# How the anneal window for GeCl₂ desorption responds to a change

**Question.** I remove a chlorinated layer from germanium as GeCl₂ in a lamp anneal of 1 s. Which way, and how far, does the usable temperature window move if I change the exposure, tighten the tolerance or shift the barriers?

## Model and reference window

I hold the temperature $T$ constant during the exposure $t$ and allow no readsorption. Removal and leakage, the unwanted loss of underlying Ge, are independent first-order processes with one prefactor:

$$k_r=\nu e^{-E_r/kT},\qquad k_s=\nu e^{-E_s/kT}.$$

Here $k$ is Boltzmann's constant, and $\nu$, $E_r$ and $E_s$ are independent of temperature and coverage. The chlorinated fraction obeys $\dot\theta=-k_r\theta$ with $\theta(0)=1$, so $e^{-k_rt}$ remains. Each leakage event uncovers a fresh site, so the number of leaking sites is constant and the loss is $k_st$ layers.

I require both the remainder and the loss to lie below $\varepsilon$. With $L=\ln(1/\varepsilon)$, this means $k_rt>L$ and $k_st<\varepsilon$. I take $\varepsilon<1/2$ and $\nu t>L$, and define

$$A=\ln\frac{\nu t}{L},\qquad B=\ln\frac{\nu t}{\varepsilon},\qquad D=B-A=\ln\frac{L}{\varepsilon}.$$

All three are then positive. Taking logarithms of the two requirements gives

$$T_-=\frac{E_r}{kA}<T<\frac{E_s}{kB}=T_+ .$$

The width $W=T_+-T_-$ is positive when the barrier ratio $r=E_s/E_r$ exceeds $B/A$.

I assume $E_r$ = 1.8 eV, $E_s$ = 2.4 eV and $\nu$ = 10¹³ s⁻¹, so all the numbers below belong to this model surface. For $\varepsilon$ = 0.01 I get $L$ = 4.61, $A$ = 28.4 and $B$ = 34.5. The ratio $r$ = 1.33 exceeds $B/A$ = 1.22. The window runs from 735.3 K to 806.4 K and is 71.0 K wide.

## Prediction by reasoning

Differentiating the two edges gives

$$\frac{dT_-}{T_-}=\frac{dE_r}{E_r}-\frac{d\ln(\nu t)}{A}-\frac{d\ln\varepsilon}{AL},$$

$$\frac{dT_+}{T_+}=\frac{dE_s}{E_s}-\frac{d\ln(\nu t)}{B}+\frac{d\ln\varepsilon}{B}.$$

**Longer exposure.** A slower desorption now finishes in time, and a slower leak uses up its allowance, so both edges fall. Per unit of $\ln t$ the lower edge falls by $T_-/A$ = 25.9 K and the upper by $T_+/B$ = 23.3 K. The window therefore widens if $T_-/A>T_+/B$, which is $r<(B/A)^2$. This holds here, since $(B/A)^2$ = 1.48. A shorter flash should give a hotter, narrower window. The edges depend on $\nu$ and $t$ through their product, so multiplying the prefactor acts like multiplying the exposure by the same factor.

**Tighter tolerance.** More complete removal needs a higher temperature, and less leakage needs a lower one, so the edges approach each other. The allowed leak rate is proportional to $\varepsilon$, whereas the required removal rate grows as $\ln(1/\varepsilon)$. I expect the upper edge to move farther, by a factor $(T_+/T_-)(AL/B)$ = 4.15.

**Higher barriers.** Raising $E_r$ by $\delta E$ lifts the lower edge by $\delta E/(kA)$ and leaves the upper edge in place. Raising both barriers by $\delta E$ also lifts the upper edge, by $\delta E/(kB)$. Because $B>A$, the lower edge gains more, and the window narrows although $E_s-E_r$ is unchanged.

## Calculation

I make each change separately from the reference case. Each cell gives the value recalculated from $T_\pm$, followed in brackets by the prediction from the differentials with finite steps in $\ln t$, $\ln\varepsilon$ or the barriers.

| Change | $\Delta T_-$ (K) | $\Delta T_+$ (K) | $\Delta W$ (K) |
|---|---|---|---|
| $t$ to 10 s | -55.1 (-59.6) | -50.4 (-53.8) | 4.7 (5.8) |
| $t$ to 0.001 s | 236.3 (178.8) | 201.6 (161.3) | -34.7 (-17.5) |
| $\varepsilon$ to 0.001 | 10.6 (12.9) | -50.4 (-53.8) | -61.0 (-66.7) |
| $E_r$ up by 0.1 eV | 40.9 (40.9) | 0 (0) | -40.9 (-40.9) |
| Both barriers up by 0.1 eV | 40.9 (40.9) | 33.6 (33.6) | -7.3 (-7.3) |

Every predicted sign is confirmed. The barrier rows agree in size too, because each edge is linear in its barrier. For a new exposure $t'$, with $x=\ln(t'/t)$, the finite shifts are

$$\Delta T_-=-T_-\frac{x}{A+x},\qquad \Delta T_+=-T_+\frac{x}{B+x}.$$

The linear prediction omits $x$ from the denominators. It therefore overstates the fall for a longer anneal and understates the rise for a shorter one.

The wider window at 10 s no longer contains the old midpoint of 771 K. If I stay at that temperature, the loss grows from 0.0020 to 0.020 layers and exceeds the tolerance.

## Where the window closes

Since $D$ is independent of $t$, the ratio $B/A=1+D/A$ falls as the exposure grows. For $r>1$ the window opens at $B/A=r$ and is widest at $B/A=\sqrt r$. Solving for the two exposures gives

$$t_{\rm open}=\frac{L}{\nu}\left(\frac{L}{\varepsilon}\right)^{1/(r-1)},\qquad t_{\rm widest}=\frac{L}{\nu}\left(\frac{L}{\varepsilon}\right)^{1/(\sqrt r-1)}.$$

These are 4.5 × 10⁻⁵ s and 7.6 × 10⁴ s. Below the first, no temperature meets both requirements. Beyond the second, a longer anneal narrows the window.

The width $W$ is plotted against the exposure at fixed $\nu$ = 10¹³ s⁻¹, for the reference case ($E_r$ = 1.8 eV, $E_s$ = 2.4 eV, $\varepsilon$ = 0.01) and for the tolerance and barrier changes in the table; a negative width means that no usable temperature exists. The reference curve rises steeply through zero at $t_{\rm open}$ and passes through a very flat maximum at $t_{\rm widest}$. Each of the three changes narrows the window at every exposure shown and delays its opening to a longer anneal.

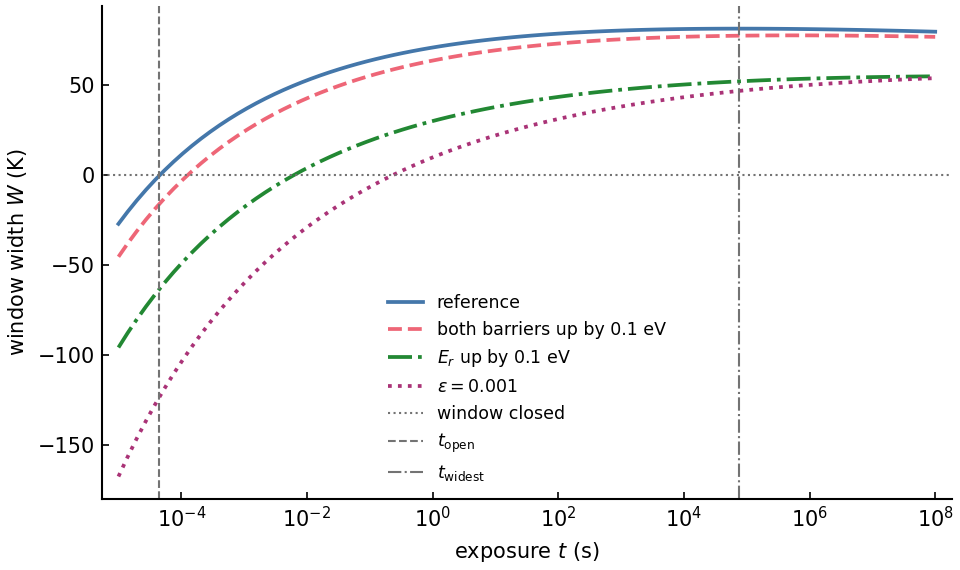

At the reference exposure and tolerance, the window closes if $E_r$ rises by $kAW$ = 0.174 eV. With the barriers kept fixed, it closes instead when the tolerance is tightened to the root of $B=rA$, which is $\varepsilon$ = 6.6 × 10⁻⁴.